Crossing crosstalk inferred from eye openings

A signal path in a dense silicon router passes through 40 nominally identical waveguide crossings. Each crossing guide meets the path once. All guides carry light from one laser, in the same polarisation. The task is to find the crosstalk of one crossing and the received mark power from the eye opening, and then the worst-case power penalty of the path.

The data

The signal is ideally on-off keyed: its power is P in a mark and zero in a space, both referred to the receiver. In each run N of the crossing guides carry light and the others are dark. The lit guides are held at their mark level, and their power at each crossing equals the signal's mark power there. Phase shifters set every leaked field in antiphase with the signal carrier. The opening D is the received power in a mark minus that in a space. The following values are made for this exercise and rounded as data are:

N = 0: D = 0.843 mW
N = 8: D = 0.759 mW
N = 16: D = 0.693 mW
N = 24: D = 0.615 mW
N = 32: D = 0.532 mW
N = 40: D = 0.465 mW

Each D has an independent Gaussian error of standard deviation σ = 0.005 mW, rounding included. N has no error.

The forward model

Let e_i be the power leaked at crossing i divided by the signal's mark power just after that crossing. Later losses act on both fields alike, so e_i is also their power ratio at the receiver. With signal bit b = 0 or 1, interferer bits b_i and phases φ_i relative to the signal carrier, the received power is

P_rec = P |b + Σ b_i √e_i exp(iφ_i)|².

Write S = Σ √e_i and take S < 1/2. By the triangle inequality the interfering sum has magnitude at most S. Hence a mark has at least the power P(1 − S)², and a space has at most P S². Both bounds are reached when all b_i = 1 and all φ_i = π, which is the state set in the runs. The worst-case opening is therefore

D = P[(1 − S)² − S²] = P(1 − 2S).

The terms in S² cancel, so this is no expansion in small S. For N equal crossings with e_i = e and a = √e, S = Na and

D(N) = P − 2aP N.

The opening is linear in N, with intercept A = P and slope B = −2aP. The inversion is

P = A,  a = −(B/A)/2,  X = 10 log₁₀ e = 20 log₁₀ a,

where X is the crosstalk in dB.

The fit

Let n = 6 be the number of runs, N̄ and D̄ the means of N and D, and Q = Σ(N_j − N̄)². Least squares with equal weights gives

B = Σ(N_j − N̄)D_j / Q,  A = D̄ − B N̄.

The data yield B = −0.009461 mW per crossing and A = 0.8404 mW. Thus

P = 0.840 mW,
a = 0.005629,
X = -44.99 dB.

The sum of squared residuals divided by σ² is χ² = 3.96. Two fitted parameters leave 4 degrees of freedom, for which the probability of an equal or larger value is

(1 + χ²/2) exp(−χ²/2) = 0.41.

This exceeds a chosen rejection level of 0.05, so the straight line is retained.

How the errors carry through

A and B come from the same data and their errors are correlated. It is simpler to use D̄ and B. The covariance of D̄ and B is σ² Σ(N_j − N̄)/(nQ) = 0, while their variances are σ²/n and σ²/Q. From A = D̄ − B N̄,

σ_P = σ √(1/n + N̄²/Q) = 0.0036 mW.

To first order in the errors, the formula for a gives

δa/a = δB/B − δA/A.

Inserting δA = δD̄ − N̄ δB and A + N̄B = D̄ turns this into

δa/a = [D̄/(AB)] δB − δD̄/A.

The two terms are uncorrelated, so their variances add:

σ_a/a = (σ/A) √[1/n + D̄²/(B²Q)] = 1.2 percent.

Since X = 20 log₁₀ a,

σ_X = (20/ln 10)(σ_a/a) = 0.11 dB.

The result is X = -44.99 ± 0.11 dB.

Three systematic errors can be followed through the same model. A constant detector offset adds equally to mark and space and cancels in D. A wrong power scale multiplies A and B by one factor; it changes P but leaves a and X unchanged.

Phase errors do act on X. With the interferers held at their mark level, expanding the squared magnitudes for b = 1 and b = 0 and subtracting gives

D = P(1 + 2 Σ √e_i cos φ_i).

The beats among interferers cancel. If every phase misses π by an angle of magnitude δ, the slope is multiplied by cos δ and the fit returns a cos δ in place of a. For an assumed δ = 0.1 rad, X is shifted by 20 log₁₀(cos δ) = −0.044 dB. The inferred crosstalk is then too low, by less than the statistical error σ_X.

The power penalty

Let the receiver noise be Gaussian, with the same fixed standard deviation in marks and spaces. A threshold midway between the two worst-case levels lies D/2 from each. Moving it brings it closer to one of them, so the midpoint minimises the larger of the two error probabilities. To restore the opening of a path without crosstalk, P must rise by the factor 1/(1 − 2S), with the interferers rising in proportion. The penalty in dB is

Π = −10 log₁₀(1 − 2S) = −10 log₁₀(1 − 2Na).

Differentiation with respect to a gives its error,

σ_Π = (20/ln 10) N σ_a/(1 − 2Na).

With all 40 crossings lit, Π = 2.60 ± 0.04 dB.

Conversely, a penalty of Π₁ = 1 dB is reached at

N₁ = (1 − 10^(−Π₁/10))/(2a) = 18.27 ± 0.23,

where N₁ has the same relative error as a. The path can therefore have 18 lit crossings within the worst-case penalty Π₁, and a change of N₁ by one standard error in either direction leaves this whole number unchanged.

How does the worst-case penalty grow with the number of lit crossings, and where does it reach Π₁? The curve shows Π against N, drawn as a continuous variable, with a held at the fitted value 0.005629. It steepens as N grows and meets the level Π₁ = 1 dB at N₁ = 18.27.

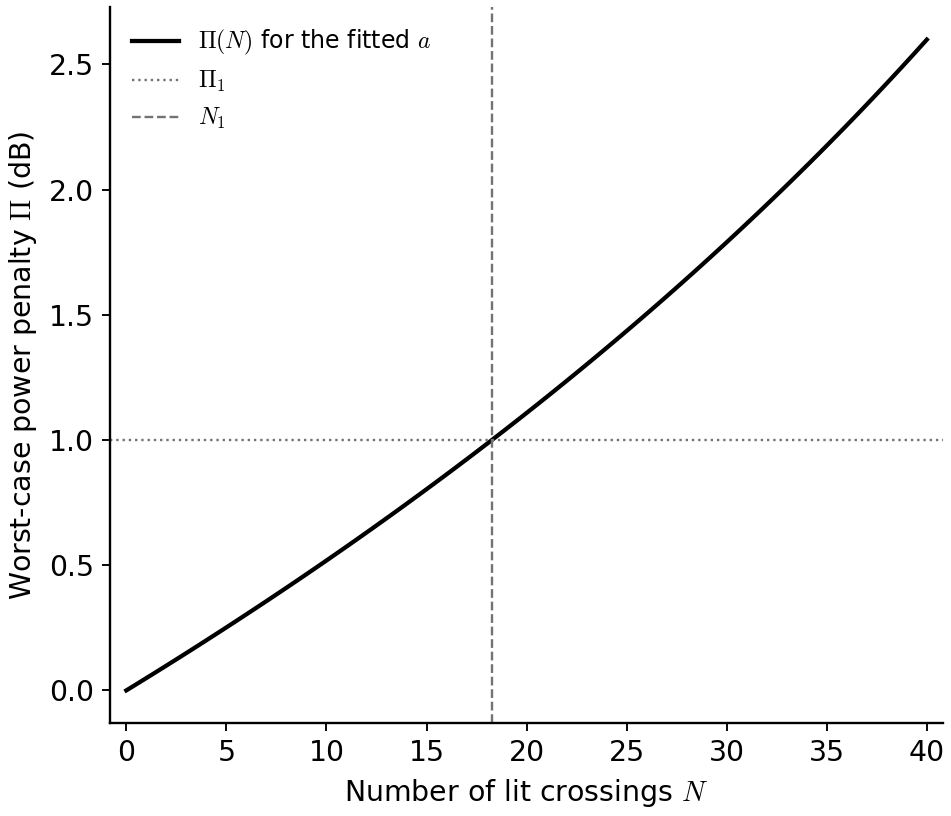

